# Delivery efficiency of a reacting diffusion layer: Cp₂Mg and ammonia

Bis(cyclopentadienyl)magnesium, Cp₂Mg, diffuses through a gas layer to a GaN wafer and is partly consumed by ammonia on the way. Two ratios describe the outcome. The first compares the magnesium flux at the wafer with the flux that the same layer would deliver without reaction. The second compares the flux at the wafer with the flux that enters the layer. With a fixed concentration at the outer edge they are

$$
\eta=\frac{\phi}{\sinh\phi},\qquad f=\frac{1}{\cosh\phi},\qquad \phi=d\sqrt{\frac{k}{D}},
$$

where $d$ is the layer thickness, $k$ the first-order loss coefficient and $D$ the diffusion coefficient of Cp₂Mg. The derivation below starts from the premises and also bounds the error made by treating the ammonia concentration as uniform.

## 1. Premises and conventions

The coordinate $z$ is measured from the wafer into the gas, so the wafer lies at $z=0$ and the outer edge of the layer at $z=d$. Concentrations are numbers of molecules per volume. Fluxes are numbers per area and time, counted positive towards the wafer. A prime denotes a derivative with respect to the stated coordinate.

1. The layer is planar, laterally uniform and in a steady state.
2. Temperature, pressure and $D$ are uniform in the layer. Cp₂Mg is dilute and moves by Fick diffusion. Gas flow normal to the wafer and thermal diffusion are left out of the model.
3. One Cp₂Mg molecule reacts irreversibly with one ammonia molecule. The number of such events per volume and time is $\beta a c$, where $c$ is the Cp₂Mg concentration, $a$ the ammonia concentration and $\beta$ a constant at fixed temperature. The product delivers no magnesium to the wafer.
4. The wafer absorbs perfectly, $c(0)=0$, and each absorbed molecule leaves its magnesium atom in the film.
5. The outer gas holds $c(d)=c_0>0$, with the same $c_0$ whether or not the reaction takes place.
6. The outer gas holds $a(d)=a_0$. In Sections 2 to 6 the ammonia concentration is set equal to $a_0$ throughout the layer. Section 7 removes this simplification.

With $a=a_0$ the loss per volume and time becomes

$$
\beta a_0 c = kc,\qquad k=\beta a_0 .
$$

The loss is therefore of first order in Cp₂Mg.

## 2. Balance in the layer

For a flux counted towards the wafer, that is, towards decreasing $z$, Fick's law reads

$$
J(z)=D\,c'(z).
$$

Consider a slab between $z$ and $z+\Delta z$. Molecules enter it through the upper face at the rate $J(z+\Delta z)$ per area and leave through the lower face at the rate $J(z)$. In a steady state the difference equals the loss inside the slab:

$$
J(z+\Delta z)-J(z)=\int_z^{z+\Delta z}k\,c(s)\,ds .
$$

Division by $\Delta z$ and the limit $\Delta z\to0$ give $J'=kc$. Since $D$ is uniform,

$$
D\,c''=k\,c,\qquad c(0)=0,\qquad c(d)=c_0 .
$$

The scaled variables $\zeta=z/d$ and $u=c/c_0$ turn each derivative with respect to $z$ into a factor $1/d$ times a derivative with respect to $\zeta$. The problem becomes

$$
u''=\phi^2u,\qquad u(0)=0,\qquad u(1)=1,\qquad \phi^2=\frac{kd^2}{D}.
$$

Thus a single number, $\phi$, fixes the shape of the concentration profile. Its square is the ratio of two fluxes: $kc_0d$, the loss per area in a layer filled uniformly to $c_0$, and $Dc_0/d$, the diffusion flux through an inert layer.

## 3. Concentration profile

For $\phi>0$ the functions $\cosh\phi\zeta$ and $\sinh\phi\zeta$ are linearly independent solutions of the second-order linear equation. Its general solution is

$$
u(\zeta)=A\cosh\phi\zeta+B\sinh\phi\zeta .
$$

The condition at the wafer gives $A=0$. The condition at the outer edge then gives $B\sinh\phi=1$, so

$$
u(\zeta)=\frac{\sinh\phi\zeta}{\sinh\phi},
\qquad
c(z)=c_0\,\frac{\sinh(\phi z/d)}{\sinh\phi}.
$$

For $\phi=0$ the equation is $u''=0$, and the boundary values give the straight line $u=\zeta$. The corresponding inert flux is the same at every height:

$$
J_0=\frac{Dc_0}{d}.
$$

## 4. The two efficiencies

Differentiation of the profile gives the local flux

$$
J(z)=J_0\,\frac{\phi\cosh(\phi z/d)}{\sinh\phi}.
$$

At the wafer $\cosh0=1$, hence

$$
J_{\mathrm w}=J(0)=J_0\,\frac{\phi}{\sinh\phi}.
$$

At the outer edge

$$
J_{\mathrm{in}}=J(d)=J_0\,\phi\coth\phi .
$$

The first ratio is the factor by which the reaction multiplies the delivery of magnesium:

$$
\boxed{\eta=\frac{J_{\mathrm w}}{J_0}=\frac{\phi}{\sinh\phi}}
$$

The second is the share of the entering flux that reaches the wafer:

$$
\boxed{f=\frac{J_{\mathrm w}}{J_{\mathrm{in}}}=\frac{1}{\cosh\phi}}
$$

The loss flux follows independently by integration of the reaction rate over the layer:

$$
J_{\mathrm{loss}}=\int_0^d kc\,dz
=J_0\phi^2\int_0^1\frac{\sinh\phi\zeta}{\sinh\phi}\,d\zeta
=J_0\phi\,\frac{\cosh\phi-1}{\sinh\phi}
=J_0\phi\tanh\frac{\phi}{2}.
$$

The last step uses $\cosh\phi-1=2\sinh^2(\phi/2)$ and $\sinh\phi=2\sinh(\phi/2)\cosh(\phi/2)$. The third expression equals $J_{\mathrm{in}}-J_{\mathrm w}$, so the balance of the whole layer closes.

## 5. Why the efficiencies differ

The two ratios share a numerator but have different denominators. Their connection is

$$
\eta=f\,\frac{J_{\mathrm{in}}}{J_0}=f\,\phi\coth\phi .
$$

For $\phi>0$, the inequality $\tanh\phi<\phi$ gives $\phi\coth\phi>1$. The reaction therefore increases the intake at the outer edge, and $\eta>f$. The profile shows the cause. Since $u''=\phi^2u>0$ inside the layer, $u$ is convex. Its mean slope is 1, its slope at the wafer is smaller than 1, and its slope at the outer edge is larger than 1. These end slopes are $\eta$ and $J_{\mathrm{in}}/J_0$.

The inequality $\eta>f$ appears as the gap between the two efficiencies when both are plotted against $\phi$, the only parameter on which they depend. Both fall from 1 as $\phi$ grows, but $f$ falls faster at first. The gap therefore widens, then narrows again as both curves approach zero.

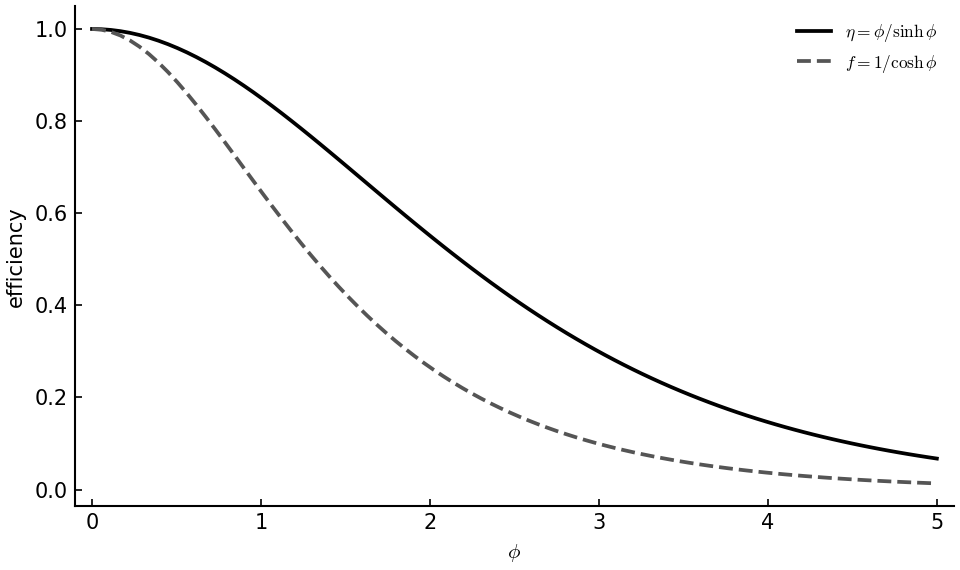

For small $\phi$ the power series of the hyperbolic functions give

$$
\begin{aligned}
\eta&=1-\frac{\phi^2}{6}+O(\phi^4),\\
f&=1-\frac{\phi^2}{2}+O(\phi^4),\\
\frac{J_{\mathrm{in}}}{J_0}&=1+\frac{\phi^2}{3}+O(\phi^4).
\end{aligned}
$$

The loss is $J_{\mathrm{loss}}/J_0=\phi^2/2+O(\phi^4)$. At leading order, two thirds of it is covered by additional intake and one third by reduced delivery to the wafer.

For any $\phi>0$ the definitions of the hyperbolic functions also give

$$
\eta=\frac{2\phi e^{-\phi}}{1-e^{-2\phi}},\qquad
f=\frac{2e^{-\phi}}{1+e^{-2\phi}} .
$$

As $\phi\to\infty$ both denominators tend to 1. Both efficiencies then fall exponentially, while their ratio $\eta/f=\phi\coth\phi$ grows in proportion to $\phi$.

The role of the outer condition can be made explicit. The balance equation and $c(0)=0$ alone give $c=B_1\sinh(\phi z/d)$ with some amplitude $B_1$. This amplitude cancels from $J(0)/J(d)$, so $f=1/\cosh\phi$ holds for any positive supply. If the outer gas fixes the entering flux instead of the concentration, an inert layer delivers that entire flux, and the reaction then multiplies magnesium delivery by $1/\cosh\phi$. If it fixes the concentration, the factor is $\phi/\sinh\phi$.

## 6. Dependence on ammonia and pressure

The logarithmic derivative of $\eta$ is

$$
\frac{d\ln\eta}{d\ln\phi}
=\phi\left(\frac1\phi-\coth\phi\right)
=1-\phi\coth\phi .
$$

It is negative for $\phi>0$. At fixed $D$, $d$ and $\beta$, the relation $\phi^2=\beta a_0d^2/D$ gives $d\ln\phi/d\ln a_0=1/2$. The local power with which magnesium delivery follows ammonia concentration is therefore

$$
\frac{\partial\ln J_{\mathrm w}}{\partial\ln a_0}
=\frac{1-\phi\coth\phi}{2},
$$

where $c_0$ is also held fixed.

Now let the total pressure $p$ change at fixed temperature $T$, layer thickness and mole fractions. The ideal-gas law gives

$$
a_0=\frac{x_{\mathrm A}p}{k_{\mathrm B}T},\qquad
c_0=\frac{x_{\mathrm M}p}{k_{\mathrm B}T},
$$

with $x_{\mathrm A}$ and $x_{\mathrm M}$ the mole fractions of ammonia and Cp₂Mg at the outer edge. Chapman–Enskog theory for a dilute gas gives $D\propto1/p$ at fixed temperature and composition. With $\beta$ independent of pressure,

$$
\phi=d\sqrt{\frac{\beta x_{\mathrm A}p^2}{k_{\mathrm B}T\,(Dp)}}\propto p,
\qquad
J_0=\frac{(Dp)\,x_{\mathrm M}}{k_{\mathrm B}T\,d}=\text{constant}.
$$

The inert flux does not change with pressure, and the actual delivery follows $\eta$ alone.

## 7. Bound on the effect of ammonia depletion

Let $a(z)$ now vary. Ammonia diffuses with a uniform coefficient $D_{\mathrm A}$ and has no net flux at the wafer, $a'(0)=0$. Its consumption by GaN growth is left out, so the calculation isolates depletion by Cp₂Mg. The coupled balances are

$$
Dc''=\beta ac,\qquad D_{\mathrm A}a''=\beta ac .
$$

Their difference is $(D_{\mathrm A}a-Dc)''=0$, so $D_{\mathrm A}a'-Dc'$ is constant. Its value at the wafer is $-J_{\mathrm w}$, with $J_{\mathrm w}=Dc'(0)$ now the flux of the coupled problem. Integration from 0 to $d$ gives

$$
D_{\mathrm A}\,[a_0-a(0)]=Dc_0-J_{\mathrm w}d .
$$

Because $c\ge0$ and $c(0)=0$, the flux $J_{\mathrm w}$ cannot be negative. Hence

$$
a_0-a(0)\le\frac{Dc_0}{D_{\mathrm A}} .
$$

Since $a''\ge0$ and $a'(0)=0$, $a$ does not decrease with $z$, and $a(0)\le a(z)\le a_0$. With $k=\beta a_0$ the local loss coefficient $\beta a(z)$ obeys

$$
k(1-\varepsilon)\le\beta a(z)\le k,\qquad
\varepsilon=\frac{Dc_0}{D_{\mathrm A}a_0},
$$

where $\varepsilon<1$ is required for the next step.

Compare two non-negative profiles $c_1$ and $c_2$ with the same end values and loss coefficients $0<q_1(z)\le q_2(z)$. Their difference $w=c_1-c_2$ vanishes at both ends and satisfies

$$
Dw''=q_1w-(q_2-q_1)c_2 .
$$

If $w$ were negative anywhere, it would have a negative minimum inside the layer, where $w''\ge0$. The right-hand side is negative there, which is a contradiction. Thus $w\ge0$, and $w(0)=0$ implies $w'(0)\ge0$. The smaller loss coefficient gives a wafer flux at least as large as the other.

Applied to the two constant bounds on $\beta a(z)$, this comparison yields

$$
\eta(\phi)\le\frac{J_{\mathrm w}}{J_0}\le
\eta\!\left(\phi\sqrt{1-\varepsilon}\right).
$$

The uniform-ammonia formula is therefore a lower bound, and the same formula with a reduced argument is an upper bound.

## 8. Numerical illustration: magnesium doping of GaN

The illustration is a model of Cp₂Mg loss during GaN doping. The layer is at 800 K and 20000 Pa, the ammonia mole fraction is 0.3, and the film grows at 0.5 nm/s. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---:|
| Cp₂Mg mole fraction at the outer edge, $x_{\mathrm M}$ | 5 × 10⁻⁸ |
| Layer thickness, $d$ | 5 mm |
| Cp₂Mg diffusion coefficient at the stated temperature and pressure, $D$ | 8 cm²/s |
| Ammonia diffusion coefficient under the same conditions, $D_{\mathrm A}$ | 20 cm²/s |
| Bimolecular loss coefficient, $\beta$ | 1.5 × 10⁻¹⁶ cm³/s |

The ideal-gas law gives $a_0=$ 5.43 × 10¹⁷ cm⁻³ and $c_0=$ 9.05 × 10¹⁰ cm⁻³. The loss coefficient is $k=\beta a_0=$ 81.5 s⁻¹, and

$$
\phi=d\sqrt{k/D}
$$

has the value 1.60. The inert flux is $J_0=$ 1.45 × 10¹² cm⁻² s⁻¹.

During a time $t$ the film gains the thickness $Gt$, where $G$ is the growth rate, and receives $J_{\mathrm w}t$ magnesium atoms per area. The magnesium concentration in the film is therefore

$$
N_{\mathrm{Mg}}=\frac{J_{\mathrm w}}{G}.
$$

The table compares the inert layer, the reacting layer and the reacting layer at twice the pressure. In the last case $G$, $d$, $T$ and the mole fractions are unchanged, and $D$ is halved.

| Quantity | No reaction | Reaction at $p$ | Reaction at $2p$ |
|---|---:|---:|---:|
| $\phi$ | 0 | 1.60 | 3.19 |
| Intake, $J_{\mathrm{in}}/J_0$ | 1 | 1.73 | 3.20 |
| Delivery factor, $\eta$ | 1 | 0.675 | 0.263 |
| Share reaching the wafer, $f$ | 1 | 0.390 | 0.0821 |
| $N_{\mathrm{Mg}}$ in cm⁻³ | 2.90 × 10¹⁹ | 1.96 × 10¹⁹ | 7.62 × 10¹⁸ |

At the original pressure a fraction 0.610 of the entering Cp₂Mg is lost, while the magnesium concentration in the film falls by the smaller fraction 0.325. The increased intake accounts for the difference.

For the depletion bound, $\varepsilon=$ 6.67 × 10⁻⁸. The upper bound on the wafer flux exceeds the lower bound by a relative amount of 2.4 × 10⁻⁸. Within this model, depletion of ammonia by Cp₂Mg changes the calculated magnesium concentration by no more than that relative amount.